## Constrained minimum of the residual kinetic energy

**Student:** I have a pseudo-orbital with matching conditions at a core radius, a fixed norm inside it, and a kinetic-energy tail to minimise. That sounds like a job for a numerical optimiser, which may stop in a local minimum.

**Lecturer:** The problem reduces to one scalar equation, and its solution is provably the global minimum. We use Hartree atomic units and real radial functions $\phi(r)$ of angular momentum $l$. The premises are these.

1. For $r\ge r_c$, $\phi$ equals a given all-electron orbital $R$.
2. For $r<r_c$, $\phi$ is a combination of $N$ given, linearly independent, smooth functions.
3. At $r_c$ the value and the first $M-1$ derivatives match those of $R$. These are $M$ independent linear conditions, with $1\le M<N$.
4. The inner norm is conserved: $\langle\phi|\phi\rangle=Q$, where $\langle a|b\rangle=\int_0^{r_c}r^2ab\,dr$ and $Q=\langle R|R\rangle$.

With $\tilde\phi(q)=\int_0^\infty r^2 j_l(qr)\phi(r)\,dr$, Parseval's theorem reads $\int_0^\infty r^2\phi^2dr=\frac2\pi\int_0^\infty q^2\tilde\phi^2dq$. The kinetic operator multiplies $\tilde\phi$ by $q^2/2$. The kinetic energy beyond a cutoff $q_c$ is therefore

$$E_r=K(\phi,\phi),\qquad K(a,b)=\frac1\pi\int_{q_c}^\infty q^4\,\tilde a\,\tilde b\,dq .$$

### Removing the linear conditions

**Student:** You have $M$ linear conditions and one quadratic condition. Why not give each a Lagrange multiplier?

**Lecturer:** The linear ones can be solved once and for all. Let $\phi_p$ be any function that meets premises 1 to 3. Two such functions differ by a function whose value and first $M-1$ derivatives vanish at $r_c$, and which is zero outside. These differences form a space of dimension $n=N-M$, the null space of the conditions. Choose a basis $\eta_1,\dots,\eta_n$ of it with $\langle\eta_a|\eta_b\rangle=\delta_{ab}$, and set, for all $r$,

$$\phi_0=\phi_p-\sum_a\eta_a\langle\eta_a|\phi_p\rangle,\qquad \phi=\phi_0+\sum_a y_a\eta_a .$$

Every choice of $y$ satisfies the matching conditions. Since $\langle\eta_a|\phi_0\rangle=0$, the norm condition has no cross term:

$$\sum_a y_a^2=D,\qquad D=Q-\langle\phi_0|\phi_0\rangle .$$

**Student:** What if $D$ is negative?

**Lecturer:** Then no function in the chosen space meets all the premises. If $D=0$, then $y=0$ is the sole candidate. From here on, $D>0$.

Because $K$ is bilinear and symmetric,

$$E_r=E_0+2\sum_a h_ay_a+\sum_{ab}H_{ab}y_ay_b,$$

with $E_0=K(\phi_0,\phi_0)$, $h_a=K(\eta_a,\phi_0)$ and $H_{ab}=K(\eta_a,\eta_b)$. The matrix $H$ is real and symmetric, so an orthogonal matrix $U$ gives $U^{T}HU=\mathrm{diag}(e_1,\dots,e_n)$, with $e_1\le e_2\le\dots\le e_n$. Put $y=Ux$ and $f=U^{T}h$. A rotation preserves the sum of squares, so

$$E_r=E_0+\sum_i\left(2f_ix_i+e_ix_i^2\right),\qquad \sum_ix_i^2=D .$$

### Stationary points

**Student:** Now you do need a multiplier.

**Lecturer:** Yes, one. On the sphere the gradient of the constraint is $2x\neq0$, so Lagrange's theorem applies. Setting the derivative of $E_r-\lambda(\sum_ix_i^2-D)$ to zero gives $(e_i-\lambda)x_i=-f_i$. When $\lambda$ equals none of the $e_i$,

$$x_i=-\frac{f_i}{e_i-\lambda},\qquad S(\lambda)\equiv\sum_i\frac{f_i^2}{(e_i-\lambda)^2}=D .$$

**Student:** That equation can have several roots. Must I find them all and compare energies?

**Lecturer:** No. Look at $\lambda<e_1$ and suppose $f_1\ne0$. There

$$S'(\lambda)=2\sum_i\frac{f_i^2}{(e_i-\lambda)^3}>0 .$$

Also $S\to0$ as $\lambda\to-\infty$, and $S\to\infty$ as $\lambda\to e_1$ from below. A continuous, strictly increasing function takes each positive value once, so exactly one root lies below $e_1$. If the lowest level is degenerate, rotate its eigenvectors so that $f$ has one component in that level, and call it $f_1$.

### Why this root gives the global minimum

**Student:** Uniqueness below $e_1$ says nothing about energy. A root above $e_1$ might still be lower.

**Lecturer:** Call the point from our root $x^*$, and let $x$ be any other point on the sphere. Since $\sum_ix_i^2=\sum_i(x_i^*)^2=D$, we may subtract $\lambda$ times both sums without changing the energy difference:

$$E_r(x)-E_r(x^*)=\sum_i\left\{2f_i(x_i-x_i^*)+(e_i-\lambda)\left[x_i^2-(x_i^*)^2\right]\right\}.$$

Insert $f_i=-(e_i-\lambda)x_i^*$. Each term becomes a complete square:

$$E_r(x)-E_r(x^*)=\sum_i(e_i-\lambda)(x_i-x_i^*)^2 .$$

Every factor $e_i-\lambda$ is positive. The difference is thus positive for every $x\ne x^*$ on the sphere, including all other stationary points. Hence $x^*$ is the unique global minimum.

**Student:** And if $f_1=0$?

**Lecturer:** Take a nondegenerate $e_1$ and define $D_1=\sum_{i>1}f_i^2/(e_i-e_1)^2$. If $D_1>D$, the monotonic argument still gives a root below $e_1$. If $D_1\le D$, set $\lambda=e_1$, $x_i=-f_i/(e_i-e_1)$ for $i>1$, and $x_1=\pm\sqrt{D-D_1}$. The stationarity conditions hold, and the sum of squares above is nonnegative, so these points are global minima. There are two of them when $D_1<D$.

**Student:** How do I bracket the root in the regular case?

**Lecturer:** Keeping the first term of $S$ alone gives $D\ge f_1^2/(e_1-\lambda)^2$. Replacing every $e_i$ by $e_1$ gives $D\le\sum_if_i^2/(e_1-\lambda)^2$. Therefore

$$\frac{|f_1|}{\sqrt D}\le e_1-\lambda\le\frac{\sqrt{\sum_if_i^2}}{\sqrt D}.$$

The multiplier also has a meaning. Vary $D$ with $E_0$, $e_i$ and $f_i$ fixed. Then $dE_r=2\sum_i(f_i+e_ix_i)\,dx_i=\lambda\sum_i2x_i\,dx_i=\lambda\,dD$. So $\lambda$ is the change of the minimum residual energy per unit of added norm.

### A model for the Cu 3d channel

**Student:** Show me numbers for Cu 3d, with a cutoff of 7 per bohr.

**Lecturer:** We take a model d orbital with $l=2$, as for Cu 3d, holding one electron. Its all-electron form is $R\propto r^2e^{-\zeta r}$, with an assumed $\zeta=$ 4 per bohr and an assumed core radius $r_c=$ 2 bohr. The results belong to this model, not to copper.

Use $s=r/r_c$, $z=qr_c$, $z_c=q_cr_c$, $\kappa=\zeta r_c$ and $w=1-s^2$. With the measure $s^2ds$, the normalised orbital is

$$R=C s^2e^{\kappa(1-s)},\qquad C^{-2}=\frac{6!\,e^{2\kappa}}{(2\kappa)^7}.$$

Inside, we use the five functions $s^2w^m$, $m=0,\dots,4$, and match the value and two derivatives. Near $s=1$, $1-s=w/2+w^2/8+\dots$, so expanding the exponential through $w^2$ gives

$$\phi_p=C s^2\left[1+\frac{\kappa}{2}w+\frac{\kappa(\kappa+1)}{8}w^2\right]\quad(s<1).$$

**Student:** And the null space?

**Lecturer:** The functions $\chi_1=s^2w^3$ and $\chi_2=s^2w^4$ vanish at $s=1$ together with two derivatives. Gram–Schmidt orthonormalisation turns them into $\eta_1,\eta_2$. Sonine's finite integral supplies the inner transforms for integer $m\ge0$:

$$\int_0^1s^4(1-s^2)^mj_2(zs)\,ds=2^m\,m!\,\frac{j_{m+3}(z)}{z^{m+1}} .$$

The transform of $\phi_0$ also contains the outer part, $\int_1^\infty s^2j_2(zs)R\,ds$.

**Student:** The integral for $K$ runs to infinity and oscillates.

**Lecturer:** Subtract the part below the cutoff from the full kinetic energy. Integration by parts gives the full part for $l=2$, so in hartree

$$K(a,b)=\frac1{r_c^2}\left[\frac12\int_0^\infty\left(s^2a'b'+6ab\right)ds-\frac1\pi\int_0^{z_c}z^4\,\tilde a\,\tilde b\,dz\right].$$

Here the transforms are taken in the scaled variables. Diagonalising the two-by-two matrix $H$ and solving $S(\lambda)=D$ gives the following values. Magnitudes are listed because the sign of an eigenvector is arbitrary; each $x_i$ has the sign opposite to $f_i$.

| $i$ | $e_i$ (hartree) | $\lvert f_i\rvert$ (hartree) | $\lvert x_i\rvert$ |
|---|---|---|---|
| 1 | 0.0131 | 0.00438 | 0.985 |
| 2 | 0.909 | 0.113 | 0.125 |

The remaining data are $D=$ 0.986, $E_0=$ 0.0155 hartree and $\lambda=$ 0.00865 hartree. The root lies below $e_1$, and $f_1\ne0$, so the theorem applies.

**Student:** I still want a check that doesn't use $\lambda$.

**Lecturer:** With two null functions the sphere is a circle. Put $y_1=\sqrt D\cos\theta$ and $y_2=\sqrt D\sin\theta$ in the undiagonalised energy, and minimise over the whole circle. The lowest value found is 0.00555 hartree, and the secular equation gives 0.00555 hartree.

For comparison, the unmodified orbital $R$ has a residual energy of 1.06 hartree beyond the same cutoff. For this model the constrained optimum is thus

$$E_r^{\min}=E_0+\sum_i\left(2f_ix_i^*+e_i(x_i^*)^2\right),$$

equal to 0.151 eV for the one electron, or 0.00523 times the residual energy of $R$, with the inner norm conserved.

Beyond the cutoff the curve of the optimised $\phi$ stays close to zero, while that of $R$ has a long tail. Plotted is the kinetic energy per unit $q$, $dT/dq=q^4\tilde\phi^2/\pi$, and the same expression for $R$, with $\zeta=$ 4 per bohr, $r_c=$ 2 bohr and $q_c=$ 7 per bohr. The area under each curve from $q_c$ to infinity is its residual energy.

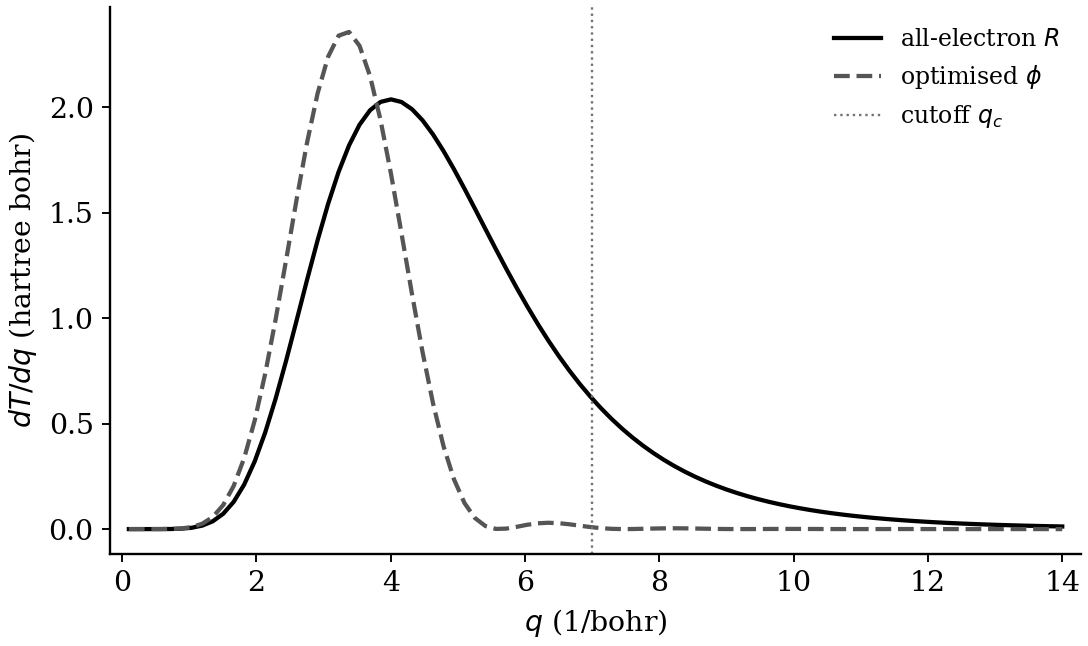

